\section*{Crack velocity from the load relaxation of a double cantilever: scaling and limits}

\textbf{Question.} An organosilicate film of thickness $d=$ 500 nm is sandwiched between two silicon beams, each of thickness $h=$ 0.75 mm and width $B=$ 5 mm. I open the beams to a crack length $a_i=$ 20 mm, measured independently, and then hold the displacement. The load starts at $P_i=$ 0.8 N and initially falls at 0.1 mN/s. How does the crack velocity follow from the load record $P(t)$, and which lengths and times limit the formula?

\bigskip
\textbf{Answer.} For slender beams with a rigid root and a rigid load train, the compliance is proportional to $a^3$. A fixed displacement then keeps $Pa^3$ constant, so
\begin{equation}
a=a_i\left(\frac{P_i}{P}\right)^{1/3},\qquad
v_0=\frac{da}{dt}=-\frac{a_iP_i^{1/3}}{3}\,P^{-4/3}\frac{dP}{dt}.
\end{equation}
The minus sign makes $v_0$ positive for a falling load. Your initial reading gives $v_0=$ 0.833 $\mu$m/s. No elastic modulus enters. Moduli return through two lengths: $\ell$, for the yielding root, and $b$, for the yielding load train.

\subsection*{Premises and the two lengths}

The materials are linear elastic, slopes are small, and shear deflection of the beams is left out. The crack runs along the film's mid-plane, the bonded part is long compared with $\ell$, and silicon carries all the bending. The beams lie along [100], have (001) faces and are free to curve across their width. Their bending modulus is therefore the Young's modulus
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}},
\end{equation}
which is 130 GPa with the compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018).

Ahead of the crack, I model the half-thickness of each beam and half the film as springs in series. Their stiffness per unit length of beam is
\begin{equation}
k=\frac{B}{h/(2E)+d/(2E_f)}=\frac{2EB}{h(1+\epsilon)},\qquad
\epsilon=\frac{dE}{hE_f},
\end{equation}
where $E_f$ is the film modulus, assumed to be 8 GPa. Let $z$ run from the crack tip into the bonded part, and let $I=Bh^3/12$. The deflection $w$ of one beam obeys $EIw''''+kw=0$ for $z>0$. At $z=0$ the free arm supplies $EIw''=Pa$ and $EIw'''=P$. The decaying solution is
\begin{equation}
w=\frac{P\ell^2}{2EI}\,e^{-z/\ell}\left[(a+\ell)\cos\frac{z}{\ell}-a\sin\frac{z}{\ell}\right],\qquad
\ell=\left(\frac{4EI}{k}\right)^{1/4}=h\left(\frac{1+\epsilon}{6}\right)^{1/4}.
\end{equation}
The deflection at the load is $w(0)-a\,w'(0)+Pa^3/(3EI)$. Adding both beams gives the specimen compliance
\begin{equation}
C(a)=\frac{8}{EBh^3}\left[(a+\ell)^3+\frac{\ell^3}{2}\right].
\end{equation}
If the load train has compliance $C_m$, the fixed quantity is $P(C+C_m)$. Written as a length,
\begin{equation}
b=\left(\frac{C_mEBh^3}{8}\right)^{1/3}.
\end{equation}
Thus $P\,[(a+\ell)^3+\ell^3/2+b^3]$ stays constant.

\subsection*{Dimensional analysis}

The stiffness prefactor cancels from this conservation law, leaving $v$, $a$, $P$, $\dot P$, $\ell$ and $b$. With force, length and time as dimensions, these six quantities form three groups:
\begin{equation}
\frac{vP}{a\dot P}=-\frac13\,\Phi\!\left(\frac{\ell}{a},\frac{b}{a}\right).
\end{equation}
Differentiating the conserved quantity supplies the function. With $x=\ell/a$ and $y=b/a$,
\begin{equation}
\Phi=1+x+\frac{x^3/2+y^3}{(1+x)^2}.
\end{equation}
At the start of the record, where $a=a_i$ and $P=P_i$, $\Phi$ is the factor by which $v_0$ must be multiplied. For small $x$ and $y$ its leading corrections are
\begin{equation}
\Phi\simeq1+\frac{\ell}{a}+\frac{b^3}{a^3}.
\end{equation}

\subsection*{Root length: $\ell/a$}

Set $b=0$. The two ends of the range are
\begin{equation}
\Phi\simeq 1+\frac{\ell}{a}\quad(a\gg\ell),\qquad
\Phi\simeq\frac{3\ell}{2a}+\frac{3a}{2\ell}\quad(a\ll\ell).
\end{equation}
For a long crack the load record measures $a$. For a short one the velocity tends to $-(\ell/2)\dot P/P$, and the crack length drops out. The leading asymptotes, $1$ and $3\ell/(2a)$, cross at $a=3\ell/2$, where the full expression gives $\Phi=$ 1.72. The short-crack regime is compatible with slender arms, $a\gg h$, only if $\ell\gg h$, which requires $\epsilon\gg1$.

\subsection*{Film thickness and modulus: $\epsilon$}

Let $\ell_0=h/6^{1/4}$ be the root length without film compliance. Then
\begin{equation}
\ell\simeq\ell_0\left(1+\frac{\epsilon}{4}\right)\quad(\epsilon\ll1),\qquad
\ell\simeq\ell_0\,\epsilon^{1/4}\left(1+\frac{1}{4\epsilon}\right)\quad(\epsilon\gg1).
\end{equation}
The crossover $\epsilon=1$ lies at $d=hE_f/E$, or 46.1 $\mu$m for the assumed film modulus. Your film has $\epsilon=$ 0.0108, so it belongs to the thin regime. The root length is $\ell=$ 0.481 mm, and the film contributes 0.27\% of $\ell_0$ to it.

\subsection*{Load train: $b/a$}

Set $\ell=0$. Then $\Phi=1+(b/a)^3$. A stiff train gives a cubic correction to unity. A soft train gives $\Phi\simeq(b/a)^3$, with relative correction $(a/b)^3$. The crossover is at $a=b$, where $v_0$ is half the true initial velocity. An assumed $C_m=$ 0.5 $\mu$m/N gives $b=$ 2.58 mm.

The root and load-train corrections are equal, to leading order, at
\begin{equation}
a_\times=\sqrt{\frac{b^3}{\ell}},
\end{equation}
which is 5.97 mm. Beyond it the root correction is the larger one. Since $b\propto h$ at fixed $C_m$, $E$ and $B$, and $\ell\propto h$ for $\epsilon\ll1$, thicker beams move all three crossover lengths up in proportion to $h$.

The velocity correction $\Phi-1$ at the start of the record is plotted against the initial crack length $a_i$, together with its two leading terms, for $h=$ 0.75 mm, $B=$ 5 mm, $d=$ 500 nm, $E_f=$ 8 GPa and $C_m=$ 0.5 $\mu$m/N. The load-train term is the larger one below $a_\times$ and falls off steeply, while the full correction approaches the root term for long cracks.

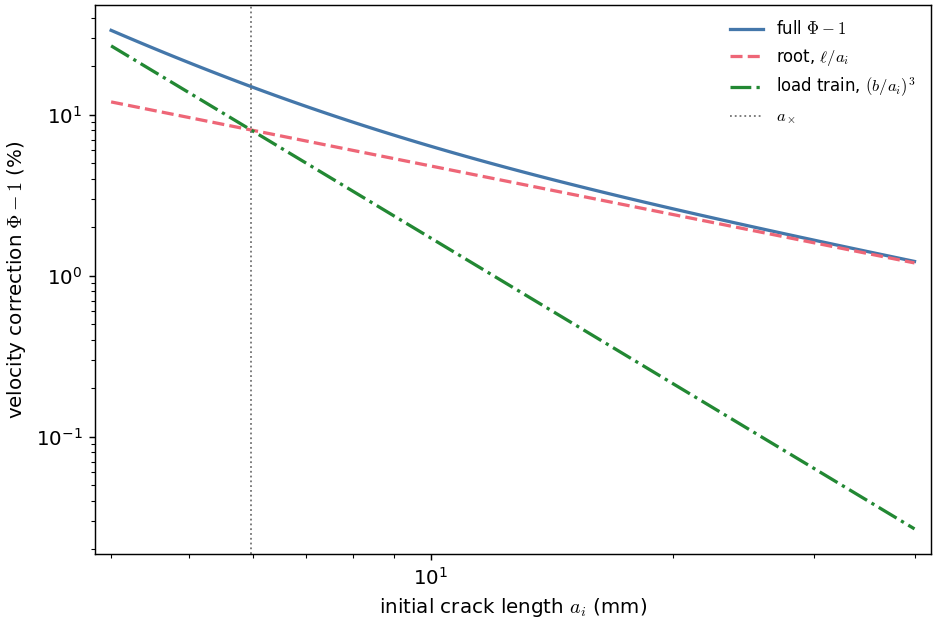

The model gives these corrections for different initial crack lengths:

\begin{center}
\begin{tabular}{cccc}
$a_i$ (mm) & $\ell/a_i$ (\%) & $(b/a_i)^3$ (\%) & full $\Phi$ \\
\hline
5 & 9.61 & 13.7 & 1.211 \\
10 & 4.81 & 1.71 & 1.064 \\
20 & 2.40 & 0.214 & 1.026 \\
40 & 1.20 & 0.0268 & 1.012 \\
\end{tabular}
\end{center}

For your crack length the corrected initial velocity is 0.855 $\mu$m/s.

\subsection*{How the corrections change along the record}

Let $r=P_i/P$ and $\beta=(b/a_i)^3$. Solving the conservation law for $a$ and comparing its velocity with $v_0$ at the same load gives, to first order in $\ell/a_i$ and $\beta$,
\begin{equation}
\frac{v}{v_0}\simeq1+\frac{\ell}{a_i}+\beta\left(\frac13+\frac{2}{3r}\right).
\end{equation}
The root correction is a constant factor. The load-train correction starts at $\beta$ and falls towards $\beta/3$ as the load drops.

The energy release rate is
\begin{equation}
G=\frac{P^2}{2B}\frac{dC}{da}=\frac{12P^2(a+\ell)^2}{EB^2h^3}.
\end{equation}
Your starting point has $G=$ 2.24 J/m$^2$ with $\ell=0$ and 2.35 J/m$^2$ with the root length included. For $b=0$, the root multiplies $G$ by the constant $(1+\ell/a_i)^2$ to the same first order. It therefore shifts a logarithmic plot of $v$ against $G$ without changing its slope.

\subsection*{Time and growth exponent}

To find the time scale, take the limit $\ell=b=0$ and assume the growth law $v=v_i(G/G_i)^n$, where $v_i$ and $G_i$ are the initial values. Constant $Pa^3$ makes $G\propto P^2a^2\propto a^{-4}$, hence $da/dt=v_i(a_i/a)^{4n}$. Integration gives
\begin{equation}
\frac{P}{P_i}=\left(1+\frac{t}{\tau}\right)^{-p},\qquad
\tau=\frac{a_i}{(4n+1)v_i},\qquad p=\frac{3}{4n+1}.
\end{equation}
The early and late records are
\begin{equation}
\frac{P}{P_i}\simeq1-p\frac{t}{\tau}+\frac{p(p+1)}{2}\frac{t^2}{\tau^2}\quad(t\ll\tau),\qquad
\frac{P}{P_i}\simeq\left(\frac{t}{\tau}\right)^{-p}\left(1-\frac{p\tau}{t}\right)\quad(t\gg\tau).
\end{equation}
The crossover is at $t=\tau$. The velocity at any time is
\begin{equation}
v=\frac{a}{(4n+1)(t+\tau)},
\end{equation}
so late in the record it is set by the crack length and the elapsed time, with relative correction $-\tau/t$.

The exponent has its own crossover at $n=1/4$:
\begin{equation}
\tau\simeq\frac{a_i}{v_i}(1-4n)\quad(n\ll1/4),\qquad
\tau\simeq\frac{a_i}{4nv_i}\left(1-\frac{1}{4n}\right)\quad(n\gg1/4).
\end{equation}
For small $n$ the crack moves at nearly constant velocity and $P\simeq P_i(1+v_it/a_i)^{-3}$. For large $n$, as long as $p\ln(1+t/\tau)\ll1$, the relaxation is logarithmic:
\begin{equation}
\frac{P}{P_i}\simeq1-p\ln\left(1+\frac{t}{\tau}\right)+\frac{p^2}{2}\ln^2\left(1+\frac{t}{\tau}\right).
\end{equation}

With an assumed $n=$ 15 and $v_i=v_0$ from your initial reading, $\tau=$ 393 s. Since $v\propto P^{4n/3}$, a hundredfold drop in velocity leaves the load at 79.4\% of $P_i$. The model reaches that point after 4.21 × 10⁴ s.

\subsection*{Result for your specimen}

Use $v_0=-(a_iP_i^{1/3}/3)P^{-4/3}\,dP/dt$ when $a_i\gg\ell$ and $a_i\gg b$. Here the lengths to compare with $a_i=$ 20 mm are $\ell=$ 0.481 mm and $b=$ 2.58 mm. Your crack is longer than $a_\times$, so the root supplies the larger correction, and multiplying $v_0$ by $1+\ell/a_i$ removes it to first order over the whole record.